\section{Recalescence fraction of an undercooled melted film}

\subsection{Question and premises}

A molten film of thickness $d$ has the uniform temperature $T_n=T_m-\Delta T$ when crystallisation starts; $T_m$ is the melting temperature and $\Delta T>0$ the undercooling. Sought is the fraction $f$ of the film that has frozen when crystallisation stops, if no heat leaves the film.

\begin{itemize}
\item The pressure is constant and no heat crosses either face. The enthalpy of the film is therefore conserved.
\item The temperature $T$ is uniform through the film at each instant.
\item Liquid and crystal have equal densities and equal, constant heat capacities $c$ per volume. Unequal heat capacities are treated further below.
\item $L>0$ is the latent heat per volume released on freezing at $T_m$. Interface energies are left out.
\item At $t=0$ a crystal layer of zero thickness covers the oxide interface. A plane front moves from there towards the free surface; $x$ is the frozen fraction.
\item The front speed follows the linear law $v=\mu\,(T_m-T)$.
\end{itemize}

With the liquid at $T_m$ as zero, the enthalpies per volume are
\begin{equation}
h_l(T)=-c\,(T_m-T),\qquad h_s(T)=-L-c\,(T_m-T).
\label{eq:h}
\end{equation}

\textbf{Setting.} A model germanium film on silicon dioxide, fully melted, has $d=$ 100\,nm and $\Delta T=$ 250\,K. Assumed parameters are $T_m=$ 1200\,K, $L=$ 2500\,J/cm$^3$, $c=$ 2.2\,J/(cm$^3$\,K) and $\mu=$ 0.05\,m/(s\,K). All numbers below belong to this model.

\subsection{Wrong attempt}

\textbf{This solution is wrong, and so is its answer $f=1$.}

\begin{quote}
(i) Crystallisation starts at $T_n$, so the film freezes at
\begin{equation}
T(t)=T_n .
\label{eq:slip}
\end{equation}
(ii) The front speed is then constant, $v=\mu\,\Delta T$.

(iii) The frozen fraction grows linearly,
\begin{equation}
x_w(t)=\frac{\mu\,\Delta T}{d}\,t ,
\qquad x_w(t_1)=1\ \text{ at }\ t_1=\frac{d}{\mu\,\Delta T}.
\label{eq:xw}
\end{equation}
(iv) Answer: the whole film freezes, $f=1$, within $t_1=$ 8\,ns.
\end{quote}

\subsection{Symptom}

Compare the enthalpy per volume before and after, using \eqref{eq:h}:
\begin{equation}
h_l(T_n)=-c\,\Delta T,\qquad h_s(T_n)=-L-c\,\Delta T .
\end{equation}
The film has lost $L$ per volume, or $Ld=$ 250\,J/m$^2$ per area, although no heat crossed its faces.

Putting the missing heat back into the finished crystal does not rescue the answer. The crystal would warm to $T_n+L/c=$ 2090\,K, which lies 886\,K above $T_m$. The front law gives $v<0$ there: the crystal would melt.

\subsection{Faulty line}

The fault is \eqref{eq:slip}. Let $j$ be the heat flux leaving the film. The heat balance per area is
\begin{equation}
c\,d\,\frac{dT}{dt}=L\,v-j .
\label{eq:balance}
\end{equation}
A constant temperature $T_n$ demands $j=L\mu\,\Delta T$. In the setting this is 31.2\,J/m$^2$ in each nanosecond. The isolated film has $j=0$, so it must warm while the front advances. Steps (ii) and (iii) follow correctly from the false step (i).

\subsection{Mended derivation}

Set $j=0$ and $v=d\,dx/dt$ in \eqref{eq:balance}:
\begin{equation}
c\,\frac{dT}{dt}=L\,\frac{dx}{dt}
\quad\Longrightarrow\quad
T=T_n+\frac{L}{c}\,x .
\label{eq:T}
\end{equation}
The front stops when $v=0$, that is, at $T=T_m$. Hence
\begin{equation}
\boxed{\,f=\frac{c\,\Delta T}{L}\,,\qquad \Delta T<\frac{L}{c}\,}
\label{eq:f}
\end{equation}
The condition says that $T_m$ is reached while liquid remains.

\textbf{Enthalpy check.} At $T_m$ the liquid part contributes zero and the frozen part $-fL$. Equating $-fL$ to the initial $-c\,\Delta T$ returns \eqref{eq:f}.

\textbf{Entropy check.} Relative to the liquid at $T_m$, the entropy per volume along \eqref{eq:T} is
\begin{equation}
s(x)=c\ln\frac{T}{T_m}-\frac{xL}{T_m},
\qquad
\frac{ds}{dx}=L\left(\frac1T-\frac1{T_m}\right).
\end{equation}
The slope is positive below $T_m$ and negative above it. At fixed enthalpy, the entropy is therefore largest at $x=f$. Freezing beyond $f$ would lower the entropy of an isolated film.

\subsection{Time course}

Insert \eqref{eq:T} into the front law:
\begin{equation}
\frac{dx}{dt}=\frac{\mu}{d}\left(\Delta T-\frac{L}{c}\,x\right)
=\frac{f-x}{\tau},\qquad \tau=\frac{c\,d}{\mu L}.
\end{equation}
With $x(0)=0$,
\begin{equation}
x(t)=f\left(1-e^{-t/\tau}\right),\qquad
T_m-T(t)=\Delta T\,e^{-t/\tau}.
\label{eq:x}
\end{equation}
Under the linear front law, $T_m$ and $f$ are approached as $t\to\infty$. The time constant is $\tau=$ 1.76\,ns.

Since $t_1=\tau/f$, the wrong fraction is $x_w=f\,t/\tau$. Its ratio to the correct one is
\begin{equation}
\frac{x_w}{x}=\frac{t/\tau}{1-e^{-t/\tau}}
=1+\frac{t}{2\tau}+\dots
\label{eq:ratio}
\end{equation}
Both solutions start with the same front speed. They separate as the released heat reduces the undercooling.

Time $t$ runs from 0 to $t_1$ in the figure, which shows both frozen fractions for the model film with $d=$ 100 nm, $\Delta T=$ 250 K and the assumed parameters of the setting. The two curves leave the origin with the same slope; the correct one then levels off towards $f=$ 0.220, while the wrong one rises straight to 1.

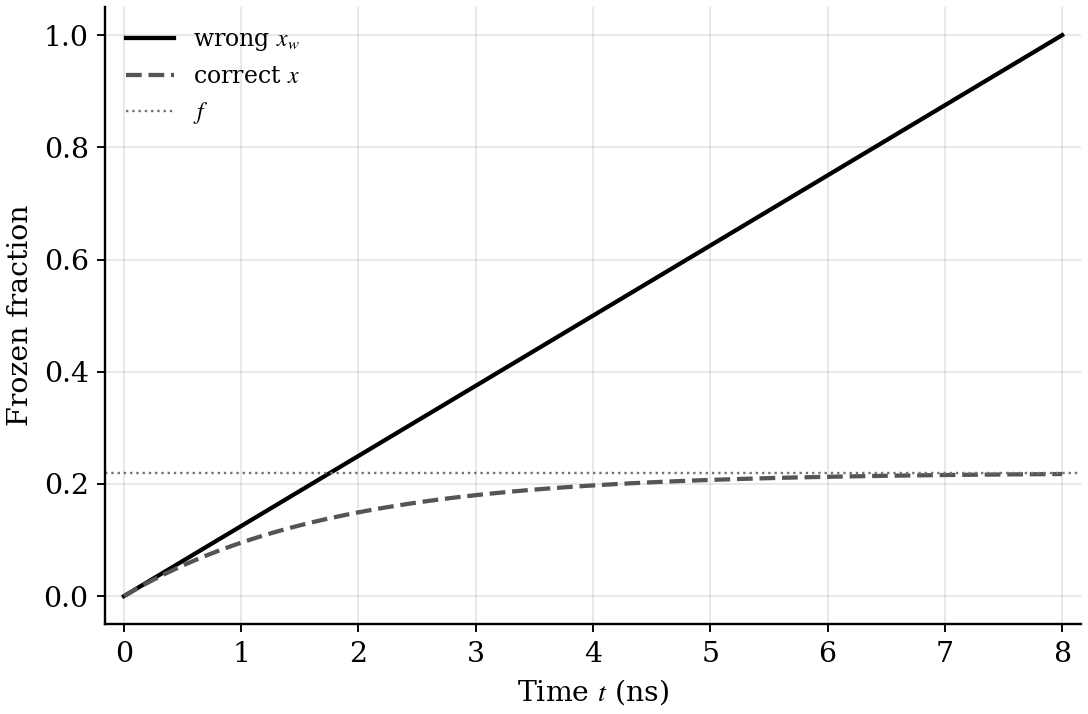

\subsection{Complete freezing}

If the film freezes completely without heat loss, \eqref{eq:T} gives the final temperature
\begin{equation}
T_f=T_n+\frac{L}{c}=T_m-\left(\Delta T-\frac{L}{c}\right).
\end{equation}
The front law requires $T_f\le T_m$, hence
\begin{equation}
\Delta T\ge\frac{L}{c}.
\label{eq:threshold}
\end{equation}
For $\phi=c\,\Delta T/L>1$ the front crosses the film in the finite time
\begin{equation}
t_c=\tau\ln\frac{\phi}{\phi-1}.
\end{equation}
At $\phi=1$ complete freezing is the limit $t\to\infty$. The model's threshold is $L/c=$ 1140\,K; the undercooling of 250\,K lies below it.

\subsection{Unequal heat capacities}

Let the liquid have $c_l$ and the crystal $c_s$, both constant, and keep $L$ as the latent heat at $T_m$. The latent heat at $T_n$ is
\begin{equation}
L_n=L-(c_l-c_s)\,\Delta T .
\end{equation}
Assume that the latent heat is positive from $T_n$ to $T_m$, so that freezing warms the film. The initial enthalpy is $-c_l\,\Delta T$; the final mixture at $T_m$ has $-fL$. Thus
\begin{equation}
f=\frac{c_l\,\Delta T}{L}.
\label{eq:fcl}
\end{equation}
The crystal's heat capacity drops out because both phases end at $T_m$, where $L$ is defined.

An isothermal step is legitimate as one leg of a two-leg path. Freeze the fraction $f$ at $T_n$, which releases $fL_n$. Then spend this heat on warming the mixture to $T_m$:
\begin{equation}
f L_n=\left[(1-f)\,c_l+f\,c_s\right]\Delta T .
\end{equation}
Solving for $f$ returns \eqref{eq:fcl}. The wrong attempt takes the first leg for the entire film and omits the second.

For complete freezing, enthalpy conservation gives
\begin{equation}
T_f=T_m-\frac{c_l\,\Delta T-L}{c_s},
\end{equation}
so $T_f\le T_m$ requires $\Delta T\ge L/c_l$. With $c_l=c_s=c$ this is \eqref{eq:threshold}.

\subsection{If heat leaves the film}

Return to equal heat capacities. Let the heat $q$ per area have left the film by the time it is at $T_m$. Enthalpy conservation for film and lost heat together gives
\begin{equation}
f_q=\frac{c\,\Delta T}{L}+\frac{q}{L\,d},\qquad f_q\le 1 .
\label{eq:fq}
\end{equation}
The isolated result is the case $q=0$. To end as a complete crystal at $T_m$, the film must give up
\begin{equation}
q_1=(1-f)\,L\,d .
\end{equation}
In the setting, $q_1=$ 195\,J/m$^2$. Heat extraction, rather than the initial front speed, then sets how much more of the film can freeze at $T_m$.

\subsection{Size of the error}

Equation \eqref{eq:f} gives $f=$ 0.220. A layer of 22\,nm is crystalline when the film is back at $T_m$, and 78\,nm is still liquid. The wrong attempt claims 100\,nm of crystal. It overstates the frozen fraction by the factor $1/f=$ 4.55.

The table compares \eqref{eq:xw} with \eqref{eq:x} at three times up to $t_1$.

\begin{center}
\begin{tabular}{cccc}
$t$ (ns) & wrong $x_w$ & correct $x$ & correct $T_m-T$ (K)\\
\hline
2 & 0.250 & 0.149 & 80.2\\
4 & 0.500 & 0.197 & 25.8\\
8 & 1 & 0.218 & 2.65
\end{tabular}
\end{center}

The wrong attempt keeps the undercooling at 250\,K in every row.

\subsection{Problems}

\textbf{1.} Which undercooling freezes half of the isolated model film?

\emph{Solution.} Set $f=1/2$ in \eqref{eq:f}. Then $\Delta T=L/(2c)=$ 568\,K.

\textbf{2.} The model film starts at the undercooling of 250\,K and is found at $T_m$ with half of it frozen. How much heat per area has left it?

\emph{Solution.} Set $f_q=1/2$ in \eqref{eq:fq}. Then
\begin{equation}
q=d\left(\frac L2-c\,\Delta T\right),
\end{equation}
which is 70\,J/m$^2$.

\textbf{3.} By what factor does the wrong attempt overstate the frozen fraction at $t=\tau$?

\emph{Solution.} Equation \eqref{eq:ratio} gives $1/(1-e^{-1})=$ 1.58.